# Fock's projection and the momentum density of a filled Coulomb shell

## Premises and conventions

An electron of mass $m_e$ and charge $-e$ moves nonrelativistically in the field of a fixed point charge $Ze$. In SI units its potential energy is

$$V(r)=-\frac{\kappa}{r},\qquad \kappa=\frac{Ze^2}{4\pi\varepsilon_0}=\frac{Z\hbar^2}{m_ea_0},$$

where $a_0$ is the Bohr radius. The Hamiltonian does not act on spin, so each orbital carries two spin states. We consider bound states, with energy $E<0$ and finite mean kinetic energy. The momentum wave function is

$$\phi(\mathbf p)=\frac{1}{(2\pi\hbar)^{3/2}}\int e^{-i\mathbf p\cdot\mathbf r/\hbar}\,\psi(\mathbf r)\,d^3r,\qquad \int|\phi|^2\,d^3p=1 .$$

With $p=|\mathbf p|$, we use three abbreviations:

$$P=\frac{m_e\kappa}{\hbar}=\frac{Z\hbar}{a_0},\qquad p_0=\sqrt{-2m_eE},\qquad D=p^2+p_0^2 .$$

The momentum $P$ measures the strength of the potential, and $p_0$ stands for the unknown energy. A prime marks a quantity evaluated at a second momentum $\mathbf p'$. The letter $m$ without a subscript is the magnetic quantum number.

## Problem 1. The Coulomb problem in momentum space

*Turn the Schrödinger equation into an integral equation for $\phi(\mathbf p)$.*

**Solution.** The kinetic energy becomes multiplication by $p^2/2m_e$. The product $V\psi$ becomes a convolution, for which we need the Fourier transform of $1/r$. Insert a damping factor $e^{-\mu r}$ with $\mu>0$ and integrate over directions first:

$$\int e^{-i\mathbf k\cdot\mathbf r}\,\frac{e^{-\mu r}}{r}\,d^3r=\frac{4\pi}{k}\int_0^\infty e^{-\mu r}\sin kr\,dr=\frac{4\pi}{k^2+\mu^2}.$$

Let $\mu\to0$ and put $\mathbf k=(\mathbf p-\mathbf p')/\hbar$. In our convention the convolution carries the factor $(2\pi\hbar)^{-3}$, so

$$\left(\frac{p^2}{2m_e}-E\right)\phi(\mathbf p)=\frac{\kappa}{2\pi^2\hbar}\int\frac{\phi(\mathbf p')}{|\mathbf p-\mathbf p'|^2}\,d^3p' .$$

Multiplication by $2m_e$ gives

$$D\,\phi(\mathbf p)=\frac{P}{\pi^2}\int\frac{\phi(\mathbf p')}{|\mathbf p-\mathbf p'|^2}\,d^3p' . \tag{1}$$

The energy enters through $D=p^2+p_0^2$. The task is to find the values of $p_0$ for which (1) has a solution.

## Problem 2. Mapping momentum space onto a sphere

*Regard momentum space as the equatorial hyperplane of a sphere of radius $p_0$ in four dimensions. Project it onto the sphere from the south pole, and find how volumes and distances transform.*

**Solution.** Measure all four coordinates in units of $p_0$, so that the sphere becomes the unit sphere $S^3$. The straight line from the south pole $(\mathbf 0,-1)$ through the point $(\mathbf p/p_0,0)$ consists of the points $(t\,\mathbf p/p_0,\;t-1)$. Requiring unit length gives $t=0$, which is the pole itself, or $t=2p_0^2/D$. The image of $\mathbf p$ is therefore

$$u=\left(\frac{2p_0\,\mathbf p}{D},\;\frac{p_0^2-p^2}{D}\right)=(\hat{\mathbf p}\sin\chi,\;\cos\chi),\qquad p=p_0\tan\frac{\chi}{2}. \tag{2}$$

Here $\hat{\mathbf p}$ is the direction of $\mathbf p$, and $0\le\chi\le\pi$. Zero momentum goes to the north pole, the momenta with $p=p_0$ go to the equator, and $p\to\infty$ goes to the south pole. The fourth component obeys $1+u_4=2p_0^2/D$.

*Volumes.* The surface element of $S^3$ is $d\Omega=\sin^2\chi\,d\chi\,d\omega$, where $d\omega$ is the ordinary solid angle of $\hat{\mathbf p}$. Its integral over the sphere is $2\pi^2$. From (2), $\sin\chi=2p_0p/D$ and $d\chi/dp=2p_0/D$. With $d^3p=p^2\,dp\,d\omega$ this gives

$$d\Omega=\left(\frac{2p_0}{D}\right)^3d^3p . \tag{3}$$

*Distances.* For unit vectors, $|u-u'|^2=2-2\,u\cdot u'$, and (2) gives

$$u\cdot u'=\frac{4p_0^2\,\mathbf p\cdot\mathbf p'+(p_0^2-p^2)(p_0^2-p'^2)}{DD'} .$$

Since $DD'-(p_0^2-p^2)(p_0^2-p'^2)=2p_0^2(p^2+p'^2)$, the terms combine into a square:

$$|u-u'|^2=\frac{4p_0^2}{DD'}\,|\mathbf p-\mathbf p'|^2 . \tag{4}$$

## Problem 3. The equation on the sphere

*Rescale the wave function so that the factors $D$ and $D'$ drop out of (1). Identify the symmetry of the resulting equation.*

**Solution.** Define a function $\Phi$ on the sphere by

$$\phi(\mathbf p)=\frac{4p_0^{5/2}}{D^2}\,\Phi(u). \tag{5}$$

Insert this into (1) and cancel the constant $4p_0^{5/2}$. The left side is $\Phi(u)/D$. By (3) and (4), the right side is

$$\frac{P}{\pi^2}\int\frac{\Phi(u')}{D'^2}\;\frac{4p_0^2}{DD'\,|u-u'|^2}\;\frac{D'^3}{8p_0^3}\,d\Omega' .$$

The powers of $D'$ cancel inside the integral, and $1/D$ cancels between the two sides. What remains is

$$\Phi=\frac{P}{p_0}\,\hat K\Phi,\qquad (\hat K\Phi)(u)=\frac{1}{2\pi^2}\int\frac{\Phi(u')}{|u-u'|^2}\,d\Omega' . \tag{6}$$

The operator $\hat K$ contains neither the energy nor the charge. A bound state exists when $p_0/P$ is one of its eigenvalues. The admissible functions follow from (3) and (5):

$$\int|\Phi|^2\,d\Omega=\frac{1}{2p_0^2}\int D\,|\phi|^2\,d^3p=\frac{\langle p^2\rangle+p_0^2}{2p_0^2}. \tag{7}$$

Finite kinetic energy thus means that $\Phi$ is square-integrable on $S^3$.

Every rotation of four-dimensional space preserves both $|u-u'|$ and $d\Omega$, so it turns a solution of (6) into another solution with the same energy. These rotations form the group SO(4), with six independent planes of rotation. The three planes that leave $u_4$ fixed give the ordinary rotations of $\mathbf p$. The other three change $u_4$, and with it the magnitude $p$. They constitute the hidden symmetry of the Coulomb problem.

## Problem 4. Energies and degeneracies

*A four-dimensional spherical harmonic $\mathcal Y$ is the restriction to $S^3$ of a homogeneous polynomial that solves Laplace's equation in four variables. Write its degree as $n-1$, with $n=1,2,\dots$ Show that $\mathcal Y$ is an eigenfunction of $\hat K$, find the energies, and count the states.*

**Solution.** Let $x$ be a point of four-dimensional space and $s=|x|$. The Laplacian is

$$\nabla^2=\frac{\partial^2}{\partial s^2}+\frac{3}{s}\frac{\partial}{\partial s}+\frac{\Delta_S}{s^2},$$

where $\Delta_S$ acts on the angles. Its radial part turns $s^\nu$ into $\nu(\nu+2)s^{\nu-2}$. Because $s^{n-1}\mathcal Y$ is harmonic, $\Delta_S\mathcal Y=-(n^2-1)\mathcal Y$. The exponent $\nu=-n-1$ gives the same value $\nu(\nu+2)=n^2-1$, so $s^{-n-1}\mathcal Y$ is harmonic too, away from the origin.

*Eigenvalue.* The function $1/s^2$ is harmonic for $s>0$. Its gradient has the outward flux $(-2/s^3)(2\pi^2s^3)=-4\pi^2$ through any sphere about the origin. Hence $1/(4\pi^2s^2)$ is the potential of a unit point source in four dimensions, and

$$W(x)=\frac{1}{4\pi^2}\int\frac{\mathcal Y(u')}{|x-u'|^2}\,d\Omega'$$

is the potential of a source layer of density $\mathcal Y$ on the sphere. It is harmonic inside and outside, continuous across the sphere, and zero at infinity. By Gauss's law its radial derivative jumps by $-\mathcal Y$ on passing outward. These conditions determine $W$, since the difference of two such functions is harmonic everywhere and vanishes at infinity, and is therefore zero by the maximum principle.

Take $W=A\,s^{n-1}\mathcal Y$ inside and $W=A\,s^{-n-1}\mathcal Y$ outside. The jump condition reads $-(n+1)A-(n-1)A=-1$, so $A=1/(2n)$. On the sphere $\hat K\mathcal Y=2W$, which gives

$$\hat K\mathcal Y=\frac{1}{n}\,\mathcal Y . \tag{8}$$

By the completeness theorem for spherical harmonics, these functions span all square-integrable functions on $S^3$, so (8) lists every eigenvalue. Comparison with (6) gives $P/p_0=n$, that is

$$\boxed{\,p_0=\frac{Z\hbar}{n\,a_0}\,},\qquad E_n=-\frac{p_0^2}{2m_e}=-\frac{Z^2\hbar^2}{2m_ea_0^2\,n^2}. \tag{9}$$

The states with the same $n$ form a shell, and each shell has its own projection radius $p_0$.

*Counting.* Expand a harmonic polynomial of degree $n-1$ as $\sum_j x_4^{\,j}\,h_j(x_1,x_2,x_3)$. Laplace's equation becomes the recursion

$$(j+2)(j+1)\,h_{j+2}=-\nabla_3^2h_j ,$$

where $\nabla_3^2$ is the three-dimensional Laplacian. The polynomials $h_0$ and $h_1$, of degrees $n-1$ and $n-2$, can be chosen freely and fix the rest; for $n=1$, $h_1$ is absent. There are $(d+1)(d+2)/2$ monomials of degree $d$ in three variables, so the shell contains

$$\frac{n(n+1)}{2}+\frac{(n-1)n}{2}=n^2$$

independent orbitals. Under ordinary rotations, the homogeneous polynomials of degree $d$ split into the angular momenta $l=d,d-2,\dots$, each occurring once. The recursion commutes with these rotations, so $h_0$ and $h_1$ together supply $l=0,1,\dots,n-1$. We can therefore choose an orthonormal basis $\mathcal Y_{nlm}$ on the sphere, with $m=-l,\dots,l$.

## Problem 5. The shell sum rule

*Show that $\Phi=\mathcal Y_{nlm}$ in (5) gives orthonormal momentum wave functions $\phi_{nlm}$. Then sum $|\phi_{nlm}|^2$ over one shell, and check the result for $n=2$.*

**Solution.** For two harmonics $\mathcal Y_a$ and $\mathcal Y_b$ of the same shell, (3) and (5) give

$$\int\phi_a^*\phi_b\,d^3p=\int\frac{2p_0^2}{D}\,\mathcal Y_a^*\mathcal Y_b\,d\Omega=\int(1+u_4)\,\mathcal Y_a^*\mathcal Y_b\,d\Omega . \tag{10}$$

Under $u\to-u$ each harmonic acquires the factor $(-1)^{n-1}$, so their product is even. The term with $u_4$ is then odd and integrates to zero, which leaves $\delta_{ab}$. Both $\phi_{nlm}$ and $\mathcal Y_{nlm}$ thus have unit norm, and (7) yields $\langle p^2\rangle=p_0^2$ for every state of the shell.

Now consider the sum

$$S_n(u)=\sum_{l,m}|\mathcal Y_{nlm}(u)|^2 .$$

A four-dimensional rotation maps harmonic polynomials to harmonic polynomials of the same degree and preserves their scalar products. It therefore acts on the $n^2$ basis functions as a unitary matrix. The sum $S_n$ is the squared length of the vector formed by these functions, and a unitary matrix leaves that length unchanged.

Any point of the sphere can be rotated into any other, so $S_n$ is a constant. Its integral over the sphere is $n^2$, one unit for each basis function, and the sphere has the measure $2\pi^2$. Hence $S_n=n^2/(2\pi^2)$. Multiplying by the squared prefactor $16p_0^5/D^4$ from (5) gives the sum rule:

$$\boxed{\,\sum_{l=0}^{n-1}\sum_{m=-l}^{l}|\phi_{nlm}(\mathbf p)|^2=\frac{8\,n^2p_0^5}{\pi^2\,(p^2+p_0^2)^4}\,} \tag{11}$$

with $p_0$ from (9).

*Check for $n=2$.* The harmonics of degree one are the four coordinates $u_i$. Each $u_i^2$ integrates to a quarter of $2\pi^2$, so the normalised functions are $\sqrt2\,u_i/\pi$. The coordinate $u_4$ is unchanged by ordinary rotations and gives the 2s orbital. The other three give the 2p orbitals. From (2) and (5),

$$|\phi_{200}|^2=\frac{32p_0^5}{\pi^2D^4}\,\frac{(p_0^2-p^2)^2}{D^2},\qquad \sum_m|\phi_{21m}|^2=\frac{32p_0^5}{\pi^2D^4}\,\frac{4p_0^2p^2}{D^2}.$$

The numerators of the last factors add up to $D^2$, which reproduces (11). At $p=p_0$, where the 2s function has its node, the 2p orbitals supply the whole sum.

## Problem 6. The momentum distribution of a filled shell

*Fill a shell with $2n^2$ noninteracting electrons. Find the most probable and the mean magnitude of the momentum, the probability below a cutoff, and the distribution of one Cartesian component.*

**Solution.** For a Slater determinant of orthonormal spin orbitals, the one-electron density is the sum of the orbital densities. The momentum density of the shell is therefore twice (11):

$$N_n(p)=2n^2\rho(p),\qquad \rho(p)=\frac{8p_0^5}{\pi^2(p^2+p_0^2)^4}. \tag{12}$$

The density per electron, $\rho$, is isotropic and has unit integral. It has the same shape for every shell, with the scale set by $p_0$.

*Magnitude.* The probability density of $p$ is

$$w(p)=4\pi p^2\rho=\frac{32\,p_0^5\,p^2}{\pi\,(p^2+p_0^2)^4}.$$

Setting $dw/dp=0$ for $p>0$ gives $D=4p^2$, so the most probable magnitude is $p_0/\sqrt3$. With $y=p^2/p_0^2$, the mean is

$$\langle p\rangle=\frac{16p_0}{\pi}\int_0^\infty\frac{y\,dy}{(1+y)^4}=\frac{8p_0}{3\pi}.$$

*Cutoff.* The weight in (10) and the constant value of $S_n$ give $\rho\,d^3p=(1+u_4)\,d\Omega/(2\pi^2)$. Integration over directions leaves $w\,dp=(2/\pi)(1+\cos\chi)\sin^2\chi\,d\chi$. The probability of a momentum below $p_c=p_0\tan(\chi_c/2)$ is then

$$F(\chi_c)=\frac{1}{\pi}\left(\chi_c-\sin\chi_c\cos\chi_c+\frac23\sin^3\chi_c\right). \tag{13}$$

For $p_c=p_0$ the cutoff lies on the equator, and $F=\tfrac12+\tfrac{2}{3\pi}$, which is 0.712.

*One component.* Define the Compton profile per electron, $J(q)$, as the probability density of $p_z=q$. At fixed $q$, the area element of the transverse plane, integrated over its angle, is $2\pi p\,dp$ with $p\ge|q|$. Thus

$$J(q)=2\pi\int_{|q|}^\infty\rho(p)\,p\,dp=\frac{8p_0^5}{3\pi\,(q^2+p_0^2)^3}. \tag{14}$$

The peak value is $8/(3\pi p_0)$. The profile falls to half of this where $(1+q^2/p_0^2)^3=2$, so its full width at half maximum is

$$\Delta q=2p_0\sqrt{2^{1/3}-1}. \tag{15}$$

## Problem 7. The K shell of copper

*Model the K shell of Cu as two noninteracting, nonrelativistic electrons with $n=1$, bound to a fixed, unscreened point nucleus with $Z$ = 29.*

*(a) Find the momentum scale, the energy and the momentum distribution.*

*(b) Find the cutoff at which a plane-wave expansion retains a fraction 0.9 of the norm of a K orbital.*

*(c) Add a filled L shell ($n=2$) under the same premises. Above which momentum does the K shell have the larger density?*

**Solution.** (a) For $n=1$ the harmonic is the constant $1/\sqrt{2\pi^2}$, and $p_0=P$. Equations (5) and (12) give the orbital and the density of the two electrons:

$$\phi_{100}=\frac{2\sqrt2\,P^{5/2}}{\pi\,(p^2+P^2)^2},\qquad N_1(p)=\frac{16P^5}{\pi^2(p^2+P^2)^4}.$$

We quote momenta in keV/$c$, where $c$ is the speed of light. In this unit $\hbar/a_0$ is 3.729 keV/$c$. All the values below are those of the hydrogenic model.

| Quantity | Formula | Value |
|---|---|---|
| Projection radius | $P=Z\hbar/a_0$ | 108.1 keV/$c$ |
| Length scale | $\hbar/P$ | 1.82 pm |
| Binding energy per electron | $-E_1=P^2/2m_e$ | 11.44 keV |
| Most probable momentum | $P/\sqrt3$ | 62.4 keV/$c$ |
| Mean momentum | $8P/(3\pi)$ | 91.8 keV/$c$ |
| Profile peak, both electrons | $2J(0)=16/(3\pi P)$ | 0.0157 per keV/$c$ |
| Profile width | $\Delta q$ from (15) | 110 keV/$c$ |

Since $\langle p^2\rangle=P^2$, the mean kinetic energy of each electron equals its binding energy. By (13), the mean number of K electrons with $p>P$ is $1-4/(3\pi)$, or 0.576.

(b) The integrand that led to (13) is positive for $0<\chi<\pi$, so $F$ rises monotonically from 0 to 1. The equation $F(\chi_c)$ = 0.9 therefore has a single root, which is $\chi_c$ = 1.95 rad. By (2), the cutoff is 1.47 times $P$, or 159 keV/$c$. The expansion must include plane waves up to a kinetic energy $p_c^2/2m_e$ of 24.8 keV, that is, down to a wavelength $2\pi\hbar/p_c$ of 7.78 pm.

(c) The L shell has $p_0=P/2$, which is 54.1 keV/$c$. The sum rule gives the density of its eight electrons in one step:

$$N_2(p)=\frac{2P^5}{\pi^2(p^2+P^2/4)^4},\qquad \frac{N_1}{N_2}=8\left(\frac{p^2+P^2/4}{p^2+P^2}\right)^4 .$$

The fraction in parentheses equals $1-\tfrac34P^2/(p^2+P^2)$ and increases with $p$. The ratio $N_1/N_2$ therefore rises monotonically from $1/32$ at $p=0$ to 8 as $p\to\infty$. With $b=8^{1/4}$, the two densities are equal where $b\,(p^2+P^2/4)=p^2+P^2$, that is, at

$$p_\times=P\sqrt{\frac{1-b/4}{b-1}} .$$

This is 0.922 times $P$. In the hydrogenic model of copper, the two K electrons thus have a larger momentum density than the eight L electrons together at every momentum above 99.7 keV/$c$.

The momentum densities $N_1$ and $N_2$ of the filled K and L shells are plotted against $p$ on a logarithmic vertical scale, for the hydrogenic model with $Z$ = 29. The L shell dominates at low momentum, but its projection radius is only half that of the K shell, so its density falls off sooner. The curves cross at $p_\times$, beyond which the ratio $N_1/N_2$ keeps rising towards its limit of 8.

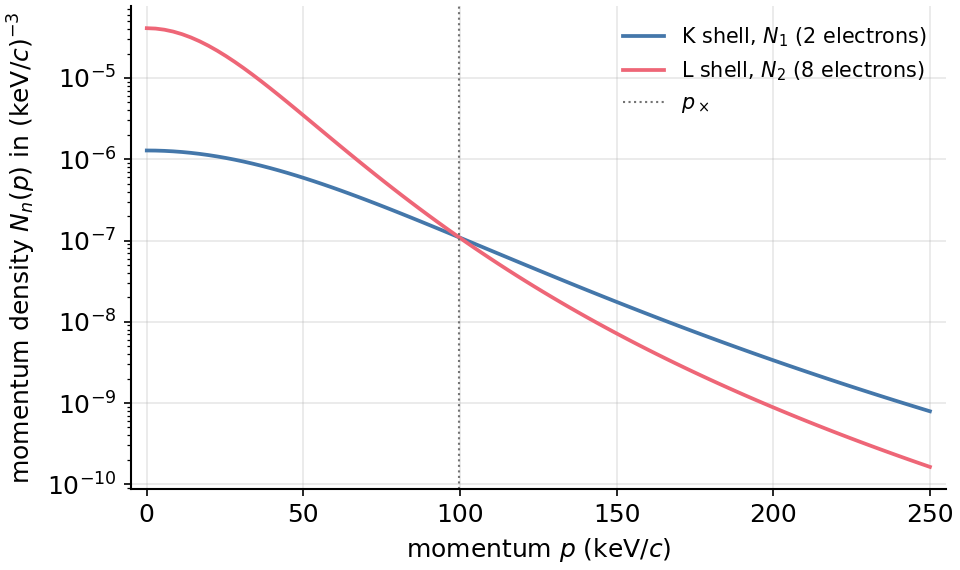

